Question: How do I get the propagator for a constant force from the path integral, and where do the Airy functions come from?

I want to evaluate the path integral for a particle in the potential V(x) = −Fx, prefactor included. The stationary Schrödinger equation for this potential is solved by Airy functions, but a Gaussian path integral gives the exponential of a quadratic form. How does one get from the exponential to properly normalised Airy functions? And what does the result say about an electron photodetached from H⁻ in a field of 100 kV/m?

Answer

The action is quadratic in the path, so the path integral splits into a classical phase and a fluctuation determinant. The determinant does not contain F. The phase contains a term cubic in the elapsed time, and that term turns the time Fourier transform into a product of two Airy functions.

1. Premises and conventions

A nonrelativistic particle of mass m moves on the whole x axis under a constant force F > 0, with Hamiltonian H = p²/(2m) − Fx. The propagator is

K(xb, xa; T) = ⟨xb| exp(−iHT/ħ) |xa⟩,

with T > 0 until section 5. Square roots are principal values, so √i = exp(iπ/4). Integrals without limits run from −∞ to ∞. We will use the Gaussian integral

∫ exp(−αs² + βs) ds = √(π/α) exp[β²/(4α)],   (1)

which holds for Re α > 0. For imaginary α ≠ 0 the integral is defined as the limit Re α → 0⁺.

To define the path integral, cut T into N steps of length ε = T/N and replace the evolution operator of each step by

exp[−iVε/(2ħ)] exp[−ip²ε/(2mħ)] exp[−iVε/(2ħ)].

Inserting momentum eigenstates and using (1) gives the kernel of the middle factor between x and x′ as √(m/(2πiħε)) exp[im(x′ − x)²/(2ħε)]. Inserting position eigenstates between the steps then gives

K_N = [m/(2πiħε)]^(N/2) ∫ dx_1 … dx_(N−1) exp(iS_N/ħ),   (2)

S_N = Σ_j [ m(x_(j+1) − x_j)²/(2ε) + εF(x_j + x_(j+1))/2 ].

Here j runs from 0 to N − 1, and the end points x_0 = xa and x_N = xb are fixed. The path integral is the limit of K_N as N → ∞. Section 4 checks that this limit solves the Schrödinger equation.

2. The classical path and its action

Setting ∂S_N/∂x_j = 0 at each interior point gives

m(x_(j+1) − 2x_j + x_(j−1))/ε² = F.   (3)

The second difference of a quadratic function, divided by ε², equals its second derivative. Equation (3) is therefore solved, for every N, by the values at t = jε of the Newtonian path

x_c(t) = xa + (xb − xa)t/T + (F/2m) t(t − T).

On this path the velocity in step j is

(x_(j+1) − x_j)/ε = (xb − xa)/T + (Fε/m)(j + 1/2 − N/2).

We need three sums over j = 0, …, N − 1, which follow from the formulas for Σj and Σj²:

Σ (j + 1/2 − N/2) = 0,
Σ (j + 1/2 − N/2)² = N(N² − 1)/12,
Σ j(j − N) = −N(N² − 1)/6.

The first removes the cross term in the squared velocity. With the second, and with ε³N(N² − 1) = T³(1 − 1/N²), the kinetic part of the action is

m(xb − xa)²/(2T) + (F²T³/(24m))(1 − 1/N²).

In the force part, the straight-line portion of x_c contributes FT times its mean value (xa + xb)/2. The parabolic portion vanishes at both ends and contributes (F²ε³/(2m)) Σ j(j − N). The force part is thus

FT(xa + xb)/2 − (F²T³/(12m))(1 − 1/N²).

Adding the two parts gives the stationary action

S_c,N = m(xb − xa)²/(2T) + FT(xa + xb)/2 − (F²T³/(24m))(1 − 1/N²).   (4)

3. The fluctuation determinant

Write x_j = x_c(jε) + y_j with y_0 = y_N = 0. This shift has unit Jacobian. The terms linear in y cancel by (3). The potential is linear in x, so it contributes nothing of second order, and

S_N = S_c,N + (m/(2ε)) Σ_j (y_(j+1) − y_j)² = S_c,N + (m/(2ε)) yᵀAy.

The symmetric matrix A has N − 1 rows, with 2 on the diagonal, −1 next to the diagonal and 0 elsewhere. It contains neither F nor the end points. Its eigenvalues λ are positive, because yᵀAy is a sum of squares that vanishes only if all y_j are equal, and hence equal to y_0 = 0.

An orthogonal transformation diagonalises A and splits (2) into N − 1 integrals of type (1), with α = −imλ/(2ħε) and β = 0. Each gives √(2πiħε/(mλ)). Their product cancels all but one of the N square-root factors in front of (2):

K_N = √(m/(2πiħε det A)) exp(iS_c,N/ħ).

Let D_n be the determinant of the n × n matrix of this form. Expansion along the first row gives D_n = 2D_(n−1) − D_(n−2), with D_1 = 2 and D_2 = 3. Successive differences are therefore all 1, so D_n = n + 1. Hence det A = N and ε det A = T: the prefactor is the same for every N.

4. The propagator

The number of steps now appears in K_N solely through the factor 1 − 1/N² in (4). Letting N → ∞ gives

K(xb, xa; T) = √(m/(2πiħT)) exp(iS/ħ),   (5)

S = m(xb − xa)²/(2T) + FT(xa + xb)/2 − F²T³/(24m).

To check it, differentiate S:

∂S/∂xb = m(xb − xa)/T + FT/2,
∂²S/∂xb² = m/T,
∂S/∂T = −m(xb − xa)²/(2T²) + F(xa + xb)/2 − F²T²/(8m).

With H acting on xb, these derivatives enter the two sides of the Schrödinger equation as

iħ ∂K/∂T = [−∂S/∂T − iħ/(2T)] K,
HK = [(∂S/∂xb)²/(2m) − Fxb − iħ/(2T)] K.

Substitution shows that (∂S/∂xb)²/(2m) + ∂S/∂T = Fxb, so the two sides agree. As T → 0 the terms containing F vanish and (5) approaches the free kernel, which tends to δ(xb − xa). The initial condition holds too.

5. The time Fourier transform

Unitarity requires K(xb, xa; −T) = K(xa, xb; T)*. Expression (5) with the principal root has this property, so it holds for negative T as well. We can therefore transform over all times:

ρ(xb, xa; E) = (1/(2πħ)) ∫ dT exp(iET/ħ) K(xb, xa; T) = ⟨xb| δ(E − H) |xa⟩.   (6)

The second equality is the Fourier representation of the delta function, applied to the operator E − H. Thus ρ is the kernel that picks out the states of energy E.

Choose a length ℓ for which the kinetic energy ħ²/(2mℓ²) equals the work Fℓ. This fixes the units of length, energy and time:

ℓ = (ħ²/(2mF))^(1/3),   E₀ = Fℓ,   t₀ = ħ/E₀.   (7)

Introduce the dimensionless variables

τ = T/t₀,   a = −(xa + E/F)/ℓ,   b = −(xb + E/F)/ℓ.

The prefactor of (5) becomes 1/(ℓ√(4πiτ)). In the phase (S + ET)/ħ, the first term of S becomes (a − b)²/(4τ), the second combines with ET into −τ(a + b)/2, and the third becomes −τ³/12. Therefore

ρ = (1/(2πE₀ℓ)) ∫ dτ (4πiτ)^(−1/2) exp(iΦ),   (8)

Φ = (a − b)²/(4τ) − τ(a + b)/2 − τ³/12.

The integrand is analytic below the real τ axis. In a horizontal strip just below the axis exp(iΦ) is bounded, so the integrand is bounded by a constant times |τ|^(−1/2). A small arc around the origin and the distant ends of the strip then contribute nothing in the limit. By Cauchy's theorem we may move the path to Im τ = −2η, for any η > 0.

6. Factorisation into Airy functions

The Airy function is defined by

Ai(z) = (1/2π) ∫ du exp[−i(u³/3 + zu)],

taken along Im u = −η, where the integrand decays like exp[−η(Re u)²]. It is real for real z. It obeys Ai″ = z Ai, because the integrand of Ai″ − z Ai is a total derivative in u.

Multiply two such integrals:

Ai(a) Ai(b) = (1/(4π²)) ∫∫ du dv exp[−i((u³ + v³)/3 + au + bv)].

The double integral converges absolutely, so we may change variables and choose the order of integration. Put u = τ/2 + s and v = τ/2 − s. The Jacobian has modulus 1, s is real, and τ runs along Im τ = −2η. Since u³ + v³ = τ³/4 + 3τs², the exponent becomes

−i[τ³/12 + τ(a + b)/2 + τs² + (a − b)s].

The terms in s³ have cancelled. The s integral is (1) with α = iτ, whose real part 2η is positive, and β = −i(a − b). It equals

√(π/(iτ)) exp[i(a − b)²/(4τ)].

Using √(π/(iτ)) = 2π(4πiτ)^(−1/2), we obtain

Ai(a) Ai(b) = (1/2π) ∫ dτ (4πiτ)^(−1/2) exp(iΦ).

This is the integral in (8). Since E₀ℓ = Fℓ², the transform of the propagator is

ρ(xb, xa; E) = ψ_E(xb) ψ_E(xa),   (9)

ψ_E(x) = (1/(ℓ√F)) Ai(−(x + E/F)/ℓ).

The Airy equation gives −(ħ²/(2m))ψ_E″ = (Fx + E)ψ_E, which is Hψ_E = Eψ_E. Because (9) is a single product and is nonzero for every real E, the spectrum is the whole real line, with one state at each energy. All these states have the same shape, of length scale ℓ, shifted to the classical turning point x = −E/F.

The normalisation follows from (6). The kernel of the identity δ(E − H) δ(E′ − H) = δ(E − E′) δ(E − H) gives ∫ ψ_E ψ_E′ dx = δ(E − E′). Likewise, ∫ δ(E − H) dE = 1 gives the completeness relation ∫ ψ_E(xb) ψ_E(xa) dE = δ(xb − xa).

7. Illustration: an electron detached from H⁻

Put the ion at the origin, with x along the force on the electron. Let E be the photon energy minus the field-free detachment threshold. We assume the following model:

• The freed electron feels the uniform force and no force from the neutral atom.
• The bound state φ(r) is spherically symmetric and is unchanged by the static field.
• The light is polarised along x and is weak, and the rate is given by Fermi's golden rule with dipole coupling.
• The source is pointlike, with a strength independent of E and F.

To make the last assumption precise, expand a final state ψ about the origin in the matrix element ∫ ψ* x φ d³r. By symmetry the first surviving term is proportional to ∂ψ*/∂x at the origin, and the model keeps this term alone. The rate W is then a constant C times the sum of |∂ψ/∂x|² at the origin over final states, weighted with the energy delta function.

Motion across the field is free, so each final state is a transverse plane wave of energy E⊥ times ψ_(E−E⊥)(x). The number of transverse states per unit area is d²k/(2π)² = m dE⊥/(2πħ²). Put w = E/E₀ and z = (E⊥ − E)/E₀. By (9) the squared slope at the origin is Ai′(z)²/(E₀ℓ³), so

W = C (m/(2πħ²ℓ³)) J(−w),   (10)

where J(z) is the integral of Ai′² from z to ∞. In closed form,

J(z) = [z² Ai(z)² − z Ai′(z)² − 2 Ai(z) Ai′(z)]/3.

Indeed, this expression vanishes as z → ∞, and Ai″ = z Ai shows that its derivative is −Ai′².

Without the field, and for E > 0, the final states are plane waves of wave number k = √(2mE)/ħ = √w/ℓ. Their density per unit volume and energy is mk/(2π²ħ²), and the angular mean of k_x² is k²/3. The field-free rate is thus W₀ = Cmk³/(6π²ħ²), and C drops out of the ratio:

W/W₀ = 3π J(−w)/w^(3/2).   (11)

Now take the electron mass and the field of 100 kV/m, so that F = 1.60 × 10⁻¹⁴ N. Equation (7) gives

ℓ = 7.25 nm,   E₀ = 0.725 meV,   t₀ = 0.908 ps.

For light tuned to E = 1 meV above threshold, w = 1.379, and the turning point for E⊥ = 0 lies 10 nm from the ion on the uphill side. The Airy values are Ai(−w) = 0.4965 and Ai′(−w) = 0.2257. They give J(−w) = 0.105 and

W/W₀ = 0.611.

In this model the field therefore lowers the detachment rate at this photon energy by 39 percent.

The rate in the field climbs in steps about the smooth field-free curve, flattening wherever Ai′(−w) = 0, and E = 1 meV lies just past the first plateau, where W has fallen behind W₀. Both rates are plotted against E in units of Cm/(2πħ²ℓ³), with ℓ fixed by the field of 100 kV/m, so the curves are J(−w) and w^(3/2)/(3π). Below threshold W₀ vanishes, while W keeps a tail that comes from the decaying side of the Airy function.

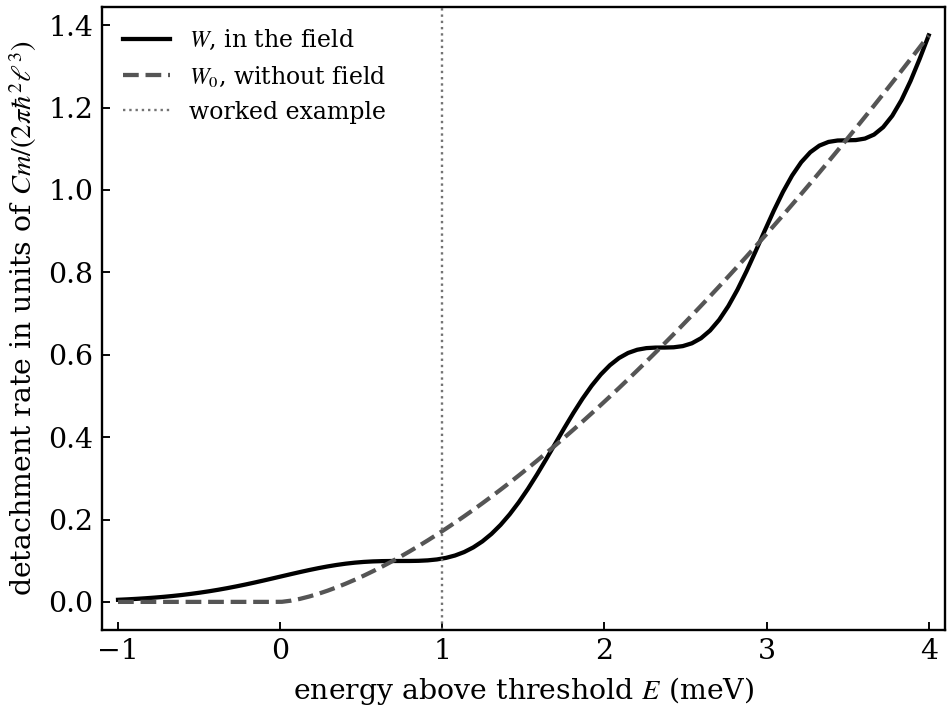

